# When does deposition from a metal halide stop if subhalides form?

**Question**

I pass a halide $\mathrm{MX}_n$, in hydrogen or in an inert gas, over a hot surface to deposit the metal M. The equilibrium gas contains HX, X and X$_2$, but also subhalides that carry metal away again. How do I get the amount of deposit from the partial pressures, and at what point does growth stop? My case is TiI$_4$ on a hot filament, with TiI$_2$ and atomic iodine in the gas.

---

**Answer**

Count the halogen first. It all stays in the gas, so it tells you how much metal was fed. Subtract the metal still in the gas, and the rest is the deposit.

## Premises and conventions

1. The feed brings M and X in the ratio $1:n$. No other source supplies either element.
2. The solid is pure M. It takes up no halogen and no hydrogen, and no halide condenses.
3. The gas is ideal and comes to equilibrium with the solid at the surface temperature $T$. No gas is lost or added while this happens.
4. The metal-free gases that contain halogen are HX, X and X$_2$. A metal-bearing gas has the formula $\mathrm{M}_a\mathrm{H}_j\mathrm{X}_k$ with $a\ge 1$; $j$ or $k$ may be zero.

Let $V$ be the volume of the gas after equilibration. Any amount $N$ in moles is expressed as the equivalent pressure $NRT/V$. For a gas present at equilibrium this is its partial pressure. For the feed it defines $F$, the pressure that the supplied $\mathrm{MX}_n$ would exert at $T$ in $V$ if it had not reacted. For the solid it defines $D$, the net gain of solid metal. A negative $D$ means that solid metal is lost.

## The two balances

**Halogen.** Each molecule contributes as many X atoms as its formula contains. Since the solid holds none,

$$nF = p_{\mathrm{HX}}+p_{\mathrm X}+2p_{\mathrm{X_2}}+\sum k\,p(\mathrm{M}_a\mathrm{H}_j\mathrm{X}_k). \tag{1}$$

The sum runs over all metal-bearing gases, including unreacted $\mathrm{MX}_n$.

**Metal.** The metal supplied is either in the gas or added to the solid:

$$F = D+\sum a\,p(\mathrm{M}_a\mathrm{H}_j\mathrm{X}_k). \tag{2}$$

Solve (2) for $D$ and insert $F$ from (1):

$$D=\frac1n\Big[p_{\mathrm{HX}}+p_{\mathrm X}+2p_{\mathrm{X_2}}+\sum k\,p\Big]-\sum a\,p .$$

Writing $\sum a\,p=\frac1n\sum an\,p$ and joining the two sums gives

$$\boxed{D=\frac1n\Big[p_{\mathrm{HX}}+p_{\mathrm X}+2p_{\mathrm{X_2}}-\sum (an-k)\,p(\mathrm{M}_a\mathrm{H}_j\mathrm{X}_k)\Big]} \tag{3}$$

Here $an$ is the product of $a$ and $n$. The factor $an-k$ is the **halogen deficit** of a molecule: the number of X atoms it lacks compared with $a$ units of the feed halide. For $\mathrm{MX}_n$ itself the deficit is zero, so unreacted feed drops out of (3).

Hydrogen has no term of its own, because neither balance counts H atoms. It acts through the pressures in (3).

## Why $D=0$ is the end of growth

Let $G=\sum a\,p$ be the metal content of the gas and $r$ its atomic ratio X/M. The right-hand side of (1) is then $rG$, so $F=rG/n$, and (2) becomes

$$D=F-G=\frac{r-n}{n}\,G. \tag{4}$$

The pressures in (4) are those of a gas in equilibrium with solid M, whose activity is 1. Three cases follow:

- $r>n$: the gas ends up richer in halogen than the feed. The missing metal is on the surface, and $D>0$.
- $r<n$: the gas holds more metal than was fed. It took the difference from metal already present, so the surface is etched.
- $r=n$: the solid neither gains nor loses metal.

By (3), the limit between growth and etching is

$$p_{\mathrm{HX}}+p_{\mathrm X}+2p_{\mathrm{X_2}}=\sum (an-k)\,p(\mathrm{M}_a\mathrm{H}_j\mathrm{X}_k). \tag{5}$$

Growth stops when the free and hydrogen-bound halogen equals the halogen deficit of all metal-bearing gases.

## Your case: TiI$_4$, TiI$_2$ and I

Take a model gas whose reactive species are TiI$_4$, TiI$_2$ and I, with no hydrogen. Write $x=p_{\mathrm I}$, $p_4=p_{\mathrm{TiI_4}}$ and $p_2=p_{\mathrm{TiI_2}}$. With $n=4$, TiI$_2$ has the deficit $4-2=2$, and (3) reads

$$D=\tfrac14\,(x-2p_2). \tag{6}$$

The pressures follow from two dissociation equilibria with solid titanium of activity $\alpha$:

$$\mathrm{TiI_4(g)\rightleftharpoons Ti(s)+4\,I(g)},\qquad K_4=\alpha x^4/p_4,$$

$$\mathrm{TiI_2(g)\rightleftharpoons Ti(s)+2\,I(g)},\qquad K_2=\alpha x^2/p_2.$$

$K_4$ has the dimension of pressure cubed and $K_2$ that of pressure. With solid present $\alpha=1$, so $p_4=x^4/K_4$ and $p_2=x^2/K_2$. Equations (6) and (1) become

$$D=\frac14\left(x-\frac{2x^2}{K_2}\right),\qquad F=\frac14\left(x+\frac{2x^2}{K_2}+\frac{4x^4}{K_4}\right). \tag{7}$$

Every term of $F$ increases with $x$, so each feed pressure belongs to one value of $x$, and a larger feed means a larger $x$.

**The limit.** For $x>0$, $D$ vanishes at $x=K_2/2$. There $p_2=K_2/4$ and $p_4=K_2^4/(16K_4)$. With $D=0$, the metal balance gives $F=p_2+p_4$, hence

$$F^*=\frac{K_2}{4}+\frac{K_2^4}{16K_4}. \tag{8}$$

For $x<K_2/2$ the bracket in $D$ is positive, and for $x>K_2/2$ it is negative. Since $F$ rises with $x$, the metal grows for $F<F^*$ and is etched for $F>F^*$. In this model, too much feed stops the deposition.

**The best feed.** The derivative $dD/dx=\frac14(1-4x/K_2)$ changes from positive to negative at $x=K_2/4$. Inserting this in (7) gives the largest deposit and the feed that yields it:

$$D_{\max}=\frac{K_2}{32},\qquad F_{\mathrm{opt}}=\frac{3K_2}{32}+\frac{K_2^4}{256K_4}. \tag{9}$$

As $x\to0$, the linear terms in (7) dominate and $D/F\to1$. The fraction deposited thus approaches one at low feed, while the amount deposited peaks at $F_{\mathrm{opt}}$.

**Check without a solid.** Suppose no titanium is present on the surface and none has formed. All the metal is then in the gas, so $F=p_2+p_4$, and the iodine balance $4F=x+2p_2+4p_4$ reduces to $x=2p_2$. With $p_2=\alpha x^2/K_2$ this gives $x=K_2/(2\alpha)$, and therefore

$$F=\frac{K_2}{4\alpha}+\frac{K_2^4}{16\alpha^3K_4}. \tag{10}$$

The right-hand side falls steadily as $\alpha$ rises, and it equals $F^*$ at $\alpha=1$. A feed below $F^*$ gives $\alpha>1$: the gas is supersaturated and can deposit titanium. A feed above $F^*$ gives $\alpha<1$, so no solid titanium can form. This is the same limit, reached from the gas side.

## Numerical illustration

Let the filament and the gas equilibrating at it be at 1700 K. The standard pressure is $p^\circ=$ 100 kPa. The reaction enthalpies and entropies at this temperature are assumed model parameters:

| Dissociation of | assumed $\Delta H$ (kJ/mol) | assumed $\Delta S$ (J/(mol K)) |
|---|---:|---:|
| TiI$_4$ | 710 | 320 |
| TiI$_2$ | 230 | 70 |

With $\Delta G=\Delta H-T\Delta S$ for each reaction, the constants are

$$K_4=(p^\circ)^3e^{-\Delta G_4/RT},\qquad K_2=p^\circ e^{-\Delta G_2/RT}.$$

They come to $K_4=$ 7.93 × 10⁹ Pa³ and $K_2=$ 38.9 Pa. Equation (8) then puts the end of growth at

$$F^*=\frac{K_2}{4}+\frac{K_2^4}{16K_4}=$$

**9.71 Pa**. The second term is 1.8 × 10⁻⁶ times the first, so the limit is set almost entirely by TiI$_2$. By (9), the largest deposit is 1.21 Pa, at a feed of 3.64 Pa.

Equations (8) and (9) mark two feeds on the curve of $D$ against $F$, plotted here from (7) at 1700 K with the assumed enthalpies and entropies of the table. The deposit rises to its maximum at $F_{\mathrm{opt}}$, then declines and passes through zero at $F^*$. Beyond that feed $D$ is negative, and the surface is etched.

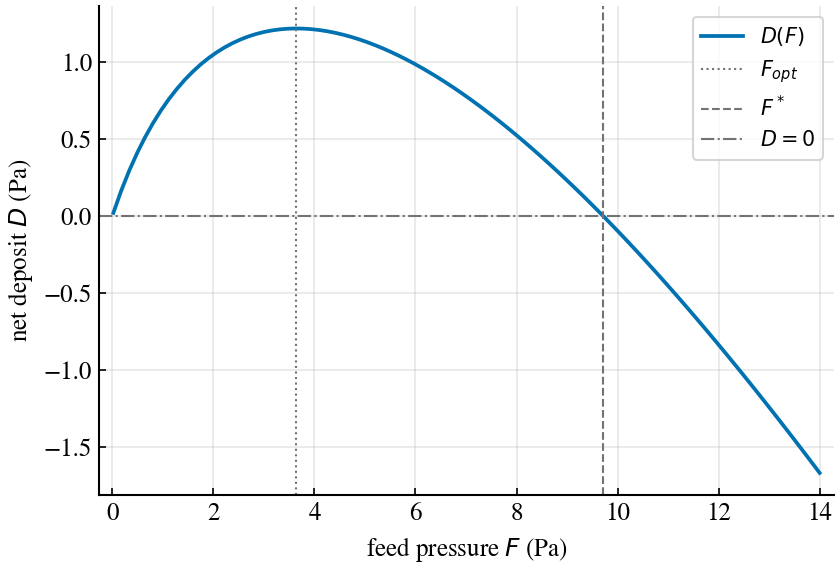

For three chosen feeds, solving the second equation of (7) for $x$ and inserting it in the first gives, with all entries in Pa:

| $F$ | $p_{\mathrm I}$ | $p_{\mathrm{TiI_2}}$ | $p_{\mathrm{TiI_4}}$ | $D$ |
|---:|---:|---:|---:|---:|
| 2 | 6.09 | 0.955 | 1.73 × 10⁻⁷ | 1.05 |
| 5 | 12.3 | 3.87 | 2.85 × 10⁻⁶ | 1.13 |
| 20 | 30.9 | 24.6 | 1.15 × 10⁻⁴ | −4.56 |

The first two feeds lie below $F^*$ and deposit titanium: 52.3 % of the metal supplied in the first case and 22.6 % in the second. The third lies above $F^*$. Its negative $D$ is the titanium that the gas removes from a filament already coated with enough metal to reach equilibrium. Without such a coating, (10) gives this feed a titanium activity of 0.486, below the value 1 needed for a solid. All these numbers belong to the model with the assumed enthalpies and entropies.